Dear colleague,

Two phases and one modulus, taken from ratios of short-time propagators, fix the barrier height, the positions of the minima and the mass in a double-well model of ammonia inversion. The phases give the potential, and the mass comes from the second-order term derived below.

Let x be the signed distance of the nitrogen atom from the plane of the hydrogen atoms. In the model it moves with a constant effective mass m in the potential

V(x) = U(x²/a² − 1)² = Ax⁴ − Bx² + U,   A = U/a⁴,   B = 2U/a².   (1)

The unknowns are the barrier U, the positions ±a of the minima, and m; the values we infer belong to this model, not to the real molecule. I take (1) on an interval containing all end points used below and continue V smoothly outside it, with bounded derivatives of second and higher order. The propagator is K(x′,x;ε) = ⟨x′|exp(−iHε/ħ)|x⟩, with H = p²/2m + V and ε > 0. Every series is meant asymptotically for ε → 0 at fixed end points.

Each reading compares a step of length d centred on c with the same step centred on the barrier top:

K(c + d/2, c − d/2; ε) / K(d/2, −d/2; ε) = exp(ℓ + iφ).   (2)

The phase φ is followed continuously from zero at ε → 0. The following values, for ε = 2 fs and d = 0.20 Å, are made for the exercise and rounded as data are.

k     c (Å)     φ (rad)     ℓ
1     0.25      0.439       0.0093
2     0.50      0.363       0.0385

I assume independent standard errors σ(φ) = 0.002 rad and σ(ℓ) = 0.0003, and treat ε, c and d as free of error.

To interpret the readings we need K through order ε². With u = t/ε, write each path as X(u) + η(u), where X(u) = x + u(x′ − x) is the straight line and η(0) = η(1) = 0. The cross term in the kinetic action integrates to zero, so the path integral factorises:

K = K₀⟨exp Y⟩,   Y = −(iε/ħ) ∫ V(X(u) + η(u)) du,

K₀ = √(m/(2πiħε)) exp[im(x′ − x)²/(2ħε)].

Here √i = exp(iπ/4), integrals over u and v run from 0 to 1, and ⟨…⟩ is the normalised average with the Gaussian weight exp[(im/(2ħε)) ∫ (dη/du)² du]. The mean of η vanishes, and its covariance is the inverse of the quadratic form in this weight. The Green function of −d²/du² with vanishing end values is g(u,v) = min(u,v) − uv, so

⟨η(u)η(v)⟩ = (iħε/m) g(u,v).   (3)

Now use the cumulant expansion, ln⟨exp Y⟩ = ⟨Y⟩ + ½(⟨Y²⟩ − ⟨Y⟩²) + …, expand V in η and apply Wick's theorem. Each factor Y carries one power of ε, and each pairing (3) another. The nth cumulant needs at least n − 1 pairings to connect its n factors, so it starts at order ε²ⁿ⁻¹. Through ε² the first cumulant therefore suffices. Since g(u,u) = u(1 − u),

⟨V(X + η)⟩ = V(X) + (iħε/2m) u(1 − u) V″(X) + O(ε²),

where primes on V denote derivatives. This gives the improved short-time propagator

K = K₀ exp[ −(iε/ħ) ∫ V(X(u)) du + (ε²/2m) ∫ u(1 − u) V″(X(u)) du + O(ε³) ].   (4)

For several Cartesian coordinates of equal mass the components of η are independent, and V″ becomes ∇²V. For an oscillator, V″ = mω² and ∫ u(1 − u) du = 1/6 make the second term ω²ε²/12. This matches the Van Vleck prefactor divided by the free one, whose logarithm is ½ ln(ωε/sin ωε) = ω²ε²/12 + O(ε⁴).

For our steps X(u) = c + (u − ½)d, and the potential (1) gives

∫ V du = A(c⁴ + c²d²/2 + d⁴/80) − B(c² + d²/12) + U,

∫ u(1 − u) V″ du = 2Ac² + Ad²/10 − B/3.

Both steps in (2) have the same length, so K₀ cancels. Subtracting the values at c = 0 leaves

φ = (εc²/ħ)(B − Aq),   ℓ = ε²Ac²/m,   with q = c² + d²/2.   (5)

Define yₖ = ħφₖ/(εcₖ²) and Δ = q₂ − q₁. The two phases give the linear equations yₖ = B − Aqₖ, and ℓ₂ then gives the mass:

A = (y₁ − y₂)/Δ,   B = (q₂y₁ − q₁y₂)/Δ,

a = √(½B/A),   U = ¼B²/A,   m = ε²Ac₂²/ℓ₂.   (6)

The readings yield A = 9.78 eV/Å⁴ and B = 3.12 eV/Å², and hence the first estimates

a = 0.3993 Å,   U = 248.6 meV,   m = 2.451 amu.

Both terms of (4) matter here. If you replaced the exponent by the end-point rule −iε[V(x) + V(x′)]/(2ħ), you would predict ℓ = 0 and leave m undetermined. Also, q would become c² + 3d²/2, so the same phases would return an a² larger by d²/2, that is a = 0.424 Å.

The maximum of the phase lies just short of the minimum of the potential, at c² = a² − d²/4, as you can see from the plot of (5) against c for ε = 2 fs, d = 0.20 Å and the first estimates of A and B. In the limit d → 0 the phase would trace the inverted potential, ε[U − V(c)]/ħ, and peak at c = a. With the same A and B, the end-point rule lowers the phase from this limit three times as much as (5) does, and so passes below both readings.

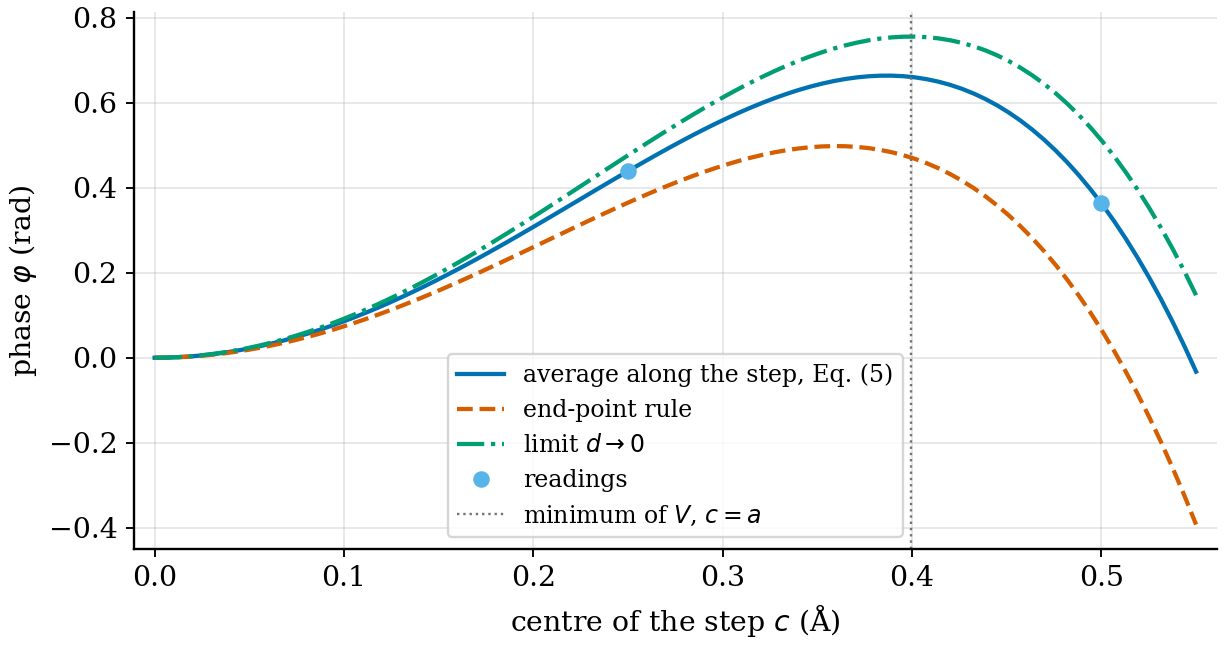

To carry errors through, note that a change δφₖ produces δyₖ = ħδφₖ/(εcₖ²). Logarithmic differentiation of (6) gives δa/a = ½(δB/B − δA/A), δU/U = 2δB/B − δA/A and δm/m = δA/A − δℓ₂/ℓ₂. With B = 2Aa², to first order in the changes,

δa/a = [(q₂ − 2a²)δy₁ − (q₁ − 2a²)δy₂]/(2BΔ),

δU/U = 2[(q₂ − a²)δy₁ − (q₁ − a²)δy₂]/(BΔ),

δm/m = (δy₁ − δy₂)/(AΔ) − δℓ₂/ℓ₂.   (7)

At the first estimates, with phases in radians, the coefficients are

          of δφ₁     of δφ₂     of δℓ₂
δa/a      −0.220     0.266      0
δU/U      1.99       0.346      0
δm/m      2.87       −0.718     −26.0

Multiply each column by the standard error of its reading. Because the readings are independent, the sum of squares along a row is then the relative variance of that parameter, and the sum of products of two rows is their relative covariance. The relative standard errors are 0.069 % for a, 0.40 % for U and 0.98 % for m. The errors of U and m share the phases and have a correlation coefficient of 0.55.

The terms omitted from (4) cause a systematic error, which the same table carries through. The ε³ term of the first cumulant is proportional to the constant V⁗ and cancels in (2), and for a quartic this cumulant has no further terms. In the second cumulant, one pairing between the two factors gives an ε³ term. Two pairings, either both between the factors or one between and one within a factor, give an ε⁴ term. The third cumulant starts at ε⁵. Through ε⁴, and apart from that constant, the exponent of (4) thus gains

−iε³J/(2mħ) + ε⁴Q/(4m²),   (8)

J = ∬ g(u,v) V′(X(u)) V′(X(v)) du dv,

Q = ∬ [ g(u,v)² V″(X(u)) V″(X(v)) + 2u(1 − u) g(u,v) V‴(X(u)) V′(X(v)) ] du dv.

Beyond (5), the readings therefore contain

δφ = −ε³[J(c) − J(0)]/(2mħ),   δℓ = ε⁴[Q(c) − Q(0)]/(4m²).

Integrating these polynomials with the first estimates gives δφ₁ = -0.0015 rad, δφ₂ = -0.0078 rad, δℓ₁ = -0.00013 and δℓ₂ = 0.00082. By (7), they bias a by −0.17 %, U by −0.57 % and m by −2.0 %. Each bias exceeds the corresponding standard error in magnitude, so I subtract it. To leading order in ε this leaves the standard errors unchanged, and the result is

a = 0.4000 ± 0.0003 Å,
U = 250.0 ± 1.0 meV,
m = 2.500 ± 0.024 amu.

The unused reading ℓ₁ checks the model. Equations (5) and (8) predict ℓ₁ = (c₁/c₂)²(ℓ₂ − δℓ₂) + δℓ₁ = 0.0093, which agrees with the reading within σ(ℓ).

For your choice of ε, note that the phase coefficients in the table scale as 1/ε and the coefficient of δℓ₂ as 1/ε², so the biases scale as ε². To leading order, halving ε at the same σ(φ) and σ(ℓ) would quarter the biases, double the standard errors of a and U, and raise that of m to 3.3 %.

I made the readings from (4) and (8) with the assumed parameters a = 0.40 Å, U = 250 meV and m = 2.5 amu, and rounded them without adding noise. Each corrected value lies within one standard error of the parameter that produced it.

With best wishes